**Problem.** A program solves the steady diffusion equation for minority carriers in a uniform, field-free transistor base of width $W$. It has two settings for the ends.

- *Usual:* the density is $n_0$ at the emitter and zero at the collector.
- *Flux:* each contact fixes only the stream of carriers it sends in. The density is then $n_0-J/v$ at the emitter and $J/v$ at an absorbing collector, where $J$ is the local particle flux and $v$ the mean speed of a one-way stream.

The usual setting gives the larger collector current, by the fraction

$$E=s^2+2s\coth\frac{W}{L},\qquad s=\frac{1}{\sqrt{1+2v\tau/\lambda}}.$$

Here $\tau$ is the recombination lifetime, $L$ the diffusion length and $\lambda$ the mean free path for backscattering. The chart shows $E$ in percent for one fixed pair of $\lambda$ and $v$.

(a) Find $\lambda$ and $v$ from the 20% line alone.
(b) A base has $\tau=10$ ps. How wide must it be for the usual setting to come within 20% of the flux setting?
(c) What halves the error on each arm of a line?

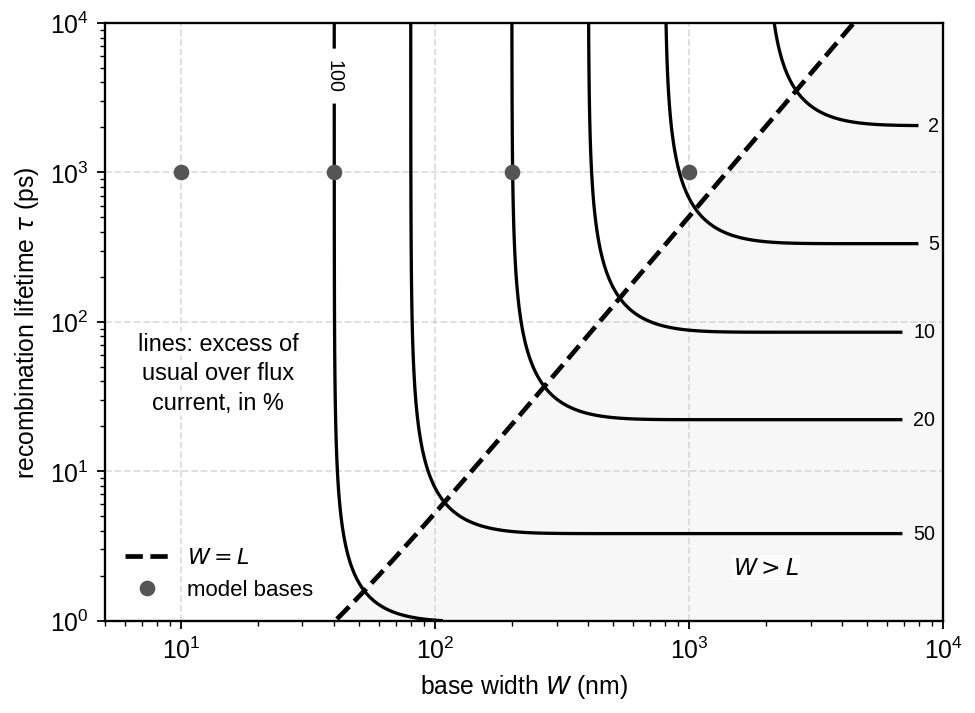

**Solution (a).** Each arm of the line gives one unknown.

*The steep arm.* High on the chart, left of the dashed line, $W\ll L$ and $s^2$ is negligible. There $\coth(W/L)\approx L/W$, and since $2sL\approx\lambda$ for long lifetimes,

$$E\approx\frac{\lambda}{W}.$$

The 20% line runs up through the third dot from the left, at $W\approx200$ nm. So $\lambda\approx0.20\times200=40$ nm.

*The flat arm.* Far to the right, $W\gg L$ and $\coth(W/L)\to1$, which leaves

$$1+E=(1+s)^2.$$

The width has dropped out. For $E=0.20$, $s=\sqrt{1.20}-1=0.095$, so $2v\tau/\lambda=1/s^2-1\approx110$. The line levels off at $\tau\approx22$ ps, and

$$v\approx\frac{110\times40\ \text{nm}}{2\times22\ \text{ps}}=100\ \text{nm/ps}=1.0\times10^5\ \text{m/s}.$$

This is a thermal speed: $\sqrt{2kT/\pi m}$ gives $0.98\times10^5$ m/s for an effective mass of 0.3 electron masses at 300 K.

**Solution (b).** Follow the 10 ps grid line from left to right and note the label of each contour it crosses. After the last crossing, no further widening brings it to another contour. The formula gives the level at which the error settles: $2v\tau/\lambda=2\times100\times10/40=50$, so $s=1/\sqrt{51}=0.14$ and

$$E\to(1.14)^2-1\approx0.30.$$

No width is enough.

The square shows why. In a wide base the density changes over the distance $L$, however far away the other contact is. Each end therefore makes its own error, a factor $1+s$: one because the emitter density is held too high, one because the collector density is held at zero although carriers leave at finite speed. The collector current itself fades as the base widens, but the ratio of the two results stays.

**Solution (c).** On the steep arm, $E\approx\lambda/W$, so doubling the width halves the error. On the flat arm, $E\approx2s$, and $s$ falls roughly as $1/\sqrt{\tau}$, so the lifetime must grow about fourfold. Test this by reading where the 10% line levels off and dividing by 22 ps.

Both arms follow one rule: the error is roughly $\lambda$ divided by the shorter of $W$ and $L$. That is why every bend lies near the dashed line.

**Using the result.** Before choosing the usual setting, compare $\lambda$ with both lengths. If either is only a few mean free paths, switch to the flux conditions; the differential equation stays the same. The flux setting has a limit of its own, since it gives each stream a single mean speed. In a test without recombination at $W=5\lambda$, which is the steep arm of the 20% line, a full thermal spread of speeds lowered the current by a further 3% or so. Measured against that lower current, the usual result is about 23% too high, not 20%. The lines thus compare two settings of a program, and are not error bars for a real device.